Dear colleague,

The correlation energy of a two-electron ion tends to a constant as the nuclear charge $Z$ grows, and that constant comes from double excitations. I will show you this in a $3\times3$ matrix, compare it with the general statement, and then test the expansion at $Z=1$, the charge of H⁻.

**Conventions.** I use Hartree atomic units, a fixed point nucleus and nonrelativistic electrons in their singlet ground state $\Psi$. Measuring lengths in units of $1/Z$ turns the Hamiltonian into

$$H=Z^2(H_0+\lambda V),\qquad \lambda=\frac1Z,\qquad V=\frac1{r_{12}},$$

where $H_0=h(1)+h(2)$ and $h=-\tfrac12\nabla^2-1/r$.

The Kohn–Sham determinant $\Phi$ has one doubly occupied orbital and the same density as $\Psi$. Its Hartree energy is $2Z\langle V\rangle_\Phi$, and exchange cancels half of it. Equal densities give equal nuclear attraction, so the exchange energy and the kinetic and potential parts of the correlation energy $E_c=T_c+U_c$ are

$$E_x=-Z\langle V\rangle_\Phi,\quad T_c=Z^2\big(\langle H_0\rangle_\Psi-\langle H_0\rangle_\Phi\big),\quad U_c=Z\big(\langle V\rangle_\Psi-\langle V\rangle_\Phi\big).\tag{1}$$

**The model.** One orbital permits no excitation, so we need two. I assume that the electrons are confined to the orthonormal pair

$$\varphi_a=\frac{e^{-r}}{\sqrt\pi},\qquad \varphi_b=\sqrt3\left(1-\frac{2r}3\right)\varphi_a .$$

In this basis $h$ and $w=1/r$ are

$$h=\begin{pmatrix}-1/2&0\\0&1/6\end{pmatrix},\qquad w=\begin{pmatrix}1&1/\sqrt3\\1/\sqrt3&1\end{pmatrix}.$$

There are three singlets, labelled 0, 1, 2 by the number of electrons in $\varphi_b$: $\varphi_a\varphi_a$, $(\varphi_a\varphi_b+\varphi_b\varphi_a)/\sqrt2$ and $\varphi_b\varphi_b$. Between spherical functions $1/r_{12}$ acts as $1/\max(r_1,r_2)$, and the radial integrals give

$$V=\begin{pmatrix}5/8&5\sqrt6/48&1/8\\5\sqrt6/48&5/8&\sqrt6/12\\1/8&\sqrt6/12&7/16\end{pmatrix}.$$

The energy is then $E=-Z^2+\tfrac58Z+Z^2m$, where $m$ is the lowest eigenvalue of

$$M=\mathrm{diag}\left(0,\tfrac23,\tfrac43\right)+\lambda\left(V-\tfrac58\right).$$

With $q=\tfrac13\mathrm{tr}\,M$, $p^2=\tfrac16\mathrm{tr}(M-q)^2$ and $\delta=\det(M-q)$, the trigonometric solution of the cubic is

$$m=q-2p\cos\left[\frac13\arccos\left(-\frac{\delta}{2p^3}\right)\right].$$

Writing $\alpha_j=M_{jj}-m$, the normalised amplitudes of $\Psi$ stand in the ratio

$$c_0:c_1:c_2=(\alpha_1\alpha_2-\lambda^2V_{12}^2):\lambda(\lambda V_{02}V_{12}-\alpha_2V_{01}):\lambda(\lambda V_{01}V_{12}-\alpha_1V_{02}).$$

**Its Kohn–Sham system.** I allow as potentials a constant plus a multiple of $w$. The model's density is accordingly defined as the occupations $n_\pm$ of the eigenvectors $(\varphi_a\pm\varphi_b)/\sqrt2$ of $w$, an inner and an outer shell. These occupations fix the nuclear attraction, so (1) applies. For $\Psi$ they are

$$n_\pm=1\pm\sqrt2\,c_1(c_0+c_2).$$

The doubly occupied orbital $\varphi_a\cos\theta+\varphi_b\sin\theta$ reproduces them if

$$\sin2\theta=\sqrt2\,c_1(c_0+c_2).$$

For $|\theta|<\pi/4$ this orbital is the ground state of $h+(1-\zeta)w$ with $\zeta=1+\tan(2\theta)/\sqrt3$, so it is the Kohn–Sham orbital. Hence $\Phi=(\cos^2\theta,\ \sqrt2\sin\theta\cos\theta,\ \sin^2\theta)$, and every quantity in (1) is known in closed form. In particular,

$$T_c=\tfrac23Z^2\left(c_1^2+2c_2^2-2\sin^2\theta\right).$$

**The limit.** To first order in $\lambda$, $c_1=-\tfrac32\lambda V_{01}$ and $c_2=-\tfrac34\lambda V_{02}$. The limit $E_2$ of $Z^2m$ is the sum of a single-excitation and a double-excitation term:

$$E_S=-\frac{V_{01}^2}{2/3}=-\frac{25}{256},\qquad E_D=-\frac{V_{02}^2}{4/3}=-\frac3{256}.$$

The density condition gives $2\sin^2\theta=c_1^2+O(\lambda^3)$ and $\Phi=(1,c_1,0)+O(\lambda^2)$. The determinant thus absorbs the single excitation and misses the double one. From (1),

$$E_x+\tfrac58Z\to\frac{25}{128},\qquad T_c\to\frac3{256},\qquad U_c\to-\frac3{128},\qquad E_c\to-\frac3{256}.$$

The full solution approaches these limits as follows, with energies in Ha.

| $Z$ | $E+Z^2-5Z/8$ | $E_x+5Z/8$ | $E_c$ | $T_c$ | $U_c$ |
|---|---|---|---|---|---|
| 1 | -0.0888 | 0.1319 | -0.01112 | 0.01202 | -0.02313 |
| 3 | -0.1037 | 0.1749 | -0.01267 | 0.01327 | -0.02594 |
| 30 | -0.1089 | 0.1936 | -0.01189 | 0.01194 | -0.02383 |
| $\infty$ | -0.1094 | 0.1953 | -0.01172 | 0.01172 | -0.02344 |

**The general statement.** Now admit all orbitals, the continuum included, and match the full density $n(\mathbf r)$. I assume that $\Psi$, $\Phi$ and their expectation values can be expanded in $\lambda$ term by term. Write

$$\Psi=\Psi_0+\lambda(\Psi_S+\Psi_D)+O(\lambda^2),$$

where $\Psi_0=\varphi_a\varphi_a$, and $\Psi_S$ and $\Psi_D$ have one and two electrons outside $\varphi_a$. Since $H_0$ does not mix these sectors, perturbation theory gives for each of $X=S,D$

$$E_X=\langle\Psi_0|V|\Psi_X\rangle=-\langle\Psi_X|H_0+1|\Psi_X\rangle .$$

The density is a one-body quantity, so $\Psi_D$ does not change it at first order. The part $\Psi_S=\chi\varphi_a+\varphi_a\chi$ amounts to replacing $\varphi_a$ by $\varphi_a+\lambda\chi$. The Kohn–Sham orbital $\sqrt{n/2}$ therefore has the same correction, and $\Phi=\Psi_0+\lambda\Psi_S+O(\lambda^2)$. It follows that

$$\langle H_0\rangle_\Phi=-1-\lambda^2E_S+O(\lambda^3),\qquad\langle V\rangle_\Phi=\tfrac58+2\lambda E_S+O(\lambda^2).$$

The same formulas hold for $\Psi$ with $E_2=E_S+E_D$ in place of $E_S$. Up to terms of order $1/Z$, we obtain

$$E=-Z^2+\tfrac58Z+E_2,\qquad E_x=-\tfrac58Z-2E_S,$$

$$E_c=E_D,\qquad T_c=-E_D,\qquad U_c=2E_D .$$

These are the relations found in the model. A determinant varies at first order by single excitations, and $\Psi_S$ minimises its second-order energy. So $E_S$ is the Hartree–Fock coefficient, and $E_c\to E_2-E_2^{\rm HF}$.

**The constants for the full Hamiltonian.** Let $\rho=4r^2e^{-2r}$ be the radial density of $\varphi_a$ and $v=[1-(1+r)e^{-2r}]/r$ its electrostatic potential. With $\chi=u\varphi_a$, the first-order equation $(h+\tfrac12)\chi=-(v-\tfrac58)\varphi_a$ integrates to $\rho u'=2G$, where $G(r)=\int_0^r\rho\,(v-\tfrac58)\,dr'$. Integration by parts gives

$$E_S=2\int_0^\infty\rho\,u\left(v-\tfrac58\right)dr=-4\int_0^\infty\frac{G^2}{\rho}\,dr,$$

which is -0.1110 Ha. For $E_2$, the Hylleraas variational principle with a real trial correction $f\Psi_0$ reads

$$E_2\le\left\langle\tfrac12|\nabla_1f|^2+\tfrac12|\nabla_2f|^2+2f\left(V-\tfrac58\right)\right\rangle_{\Psi_0}.$$

I minimise over combinations of $(r_1+r_2)^i(r_1-r_2)^{2j}r_{12}^k$ with $i,k=0,1,2$ and $j=0,1$. The constant drops out, leaving 17 terms. The resulting upper bound on $E_2$ is -0.1576 Ha, and that on the limit of $E_c$ is -0.0466 Ha. The model's $E_S$ is 88 percent of the full value, and its $E_D$ is 25 percent of this bound.

**The test at $Z=1$.** The model gives $E$ = -0.4638 Ha. This lies above the $-\tfrac12$ Ha of a hydrogen atom and a free electron at rest, so the model does not bind H⁻, and the following conclusions concern the model's series.

The eigenvalue $m$ is analytic in $\lambda$ wherever the discriminant, proportional to $4p^6-\delta^2$, is nonzero. The Schur–Cohn test shows that this polynomial has no zero for complex $|\lambda|\le1$, so the series converges at $Z=1$. Its next terms are $E_3/Z+E_4/Z^2$, with $E_3$ = 0.0130 Ha and $E_4$ = 0.0137 Ha. At $Z=1$ the fourth-order term is thus larger than the third-order one. The closed-form energy minus the truncated series is, in Ha:

| $Z$ | through $E_2$ | through $E_3$ | through $E_4$ |
|---|---|---|---|
| 1 | 0.02054 | 0.00754 | -0.00615 |
| 3 | 0.00563 | 0.00130 | -0.00022 |

Two more orders reduce the error by a factor of 3.3 at the charge of H⁻, against 25 at the charge of Li⁺.

Suppose you extract the correlation constant from one ionisation energy $I=-Z^2/2-E$, using

$$\tfrac12Z^2-\tfrac58Z-I-E_S=E_D+O(1/Z).$$

In the model, where $E_D$ is -0.0117 Ha, the left side is -0.0113 Ha at $Z$ = 30 and -0.0061 Ha at $Z$ = 3. At $Z=1$ it is 0.0088 Ha, which has the wrong sign. Yet $E_c$ itself lies within a tenth of its limit there: your estimate would fail because the higher orders of the total energy exceed the correlation energy in size.

The charge $Z$ runs from 1 to 30 on a logarithmic axis in the figure, which compares the model's $E_c$ with this estimate from the ionisation energy. Both tend to $E_D$ = -0.0117 Ha at large $Z$. You can see that $E_c$ stays close to this limit over the whole range, while the estimate rises away from it as $Z$ falls and changes sign between the charges of Li⁺ and H⁻.

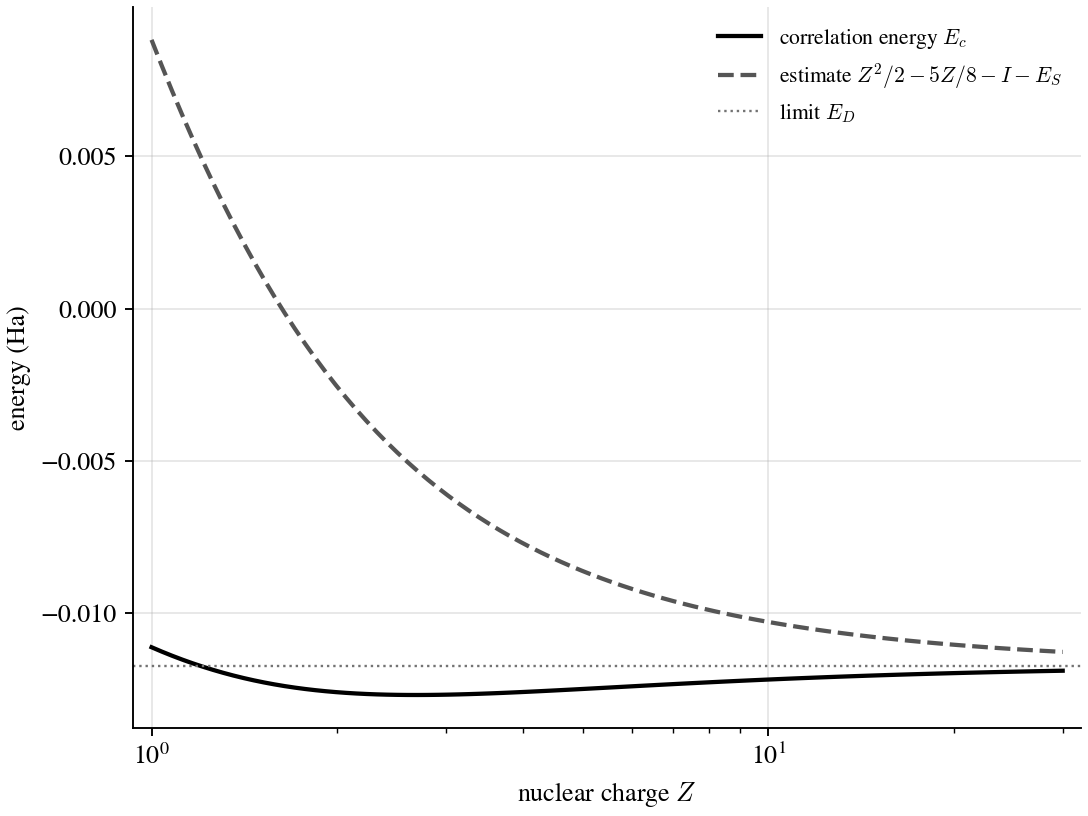

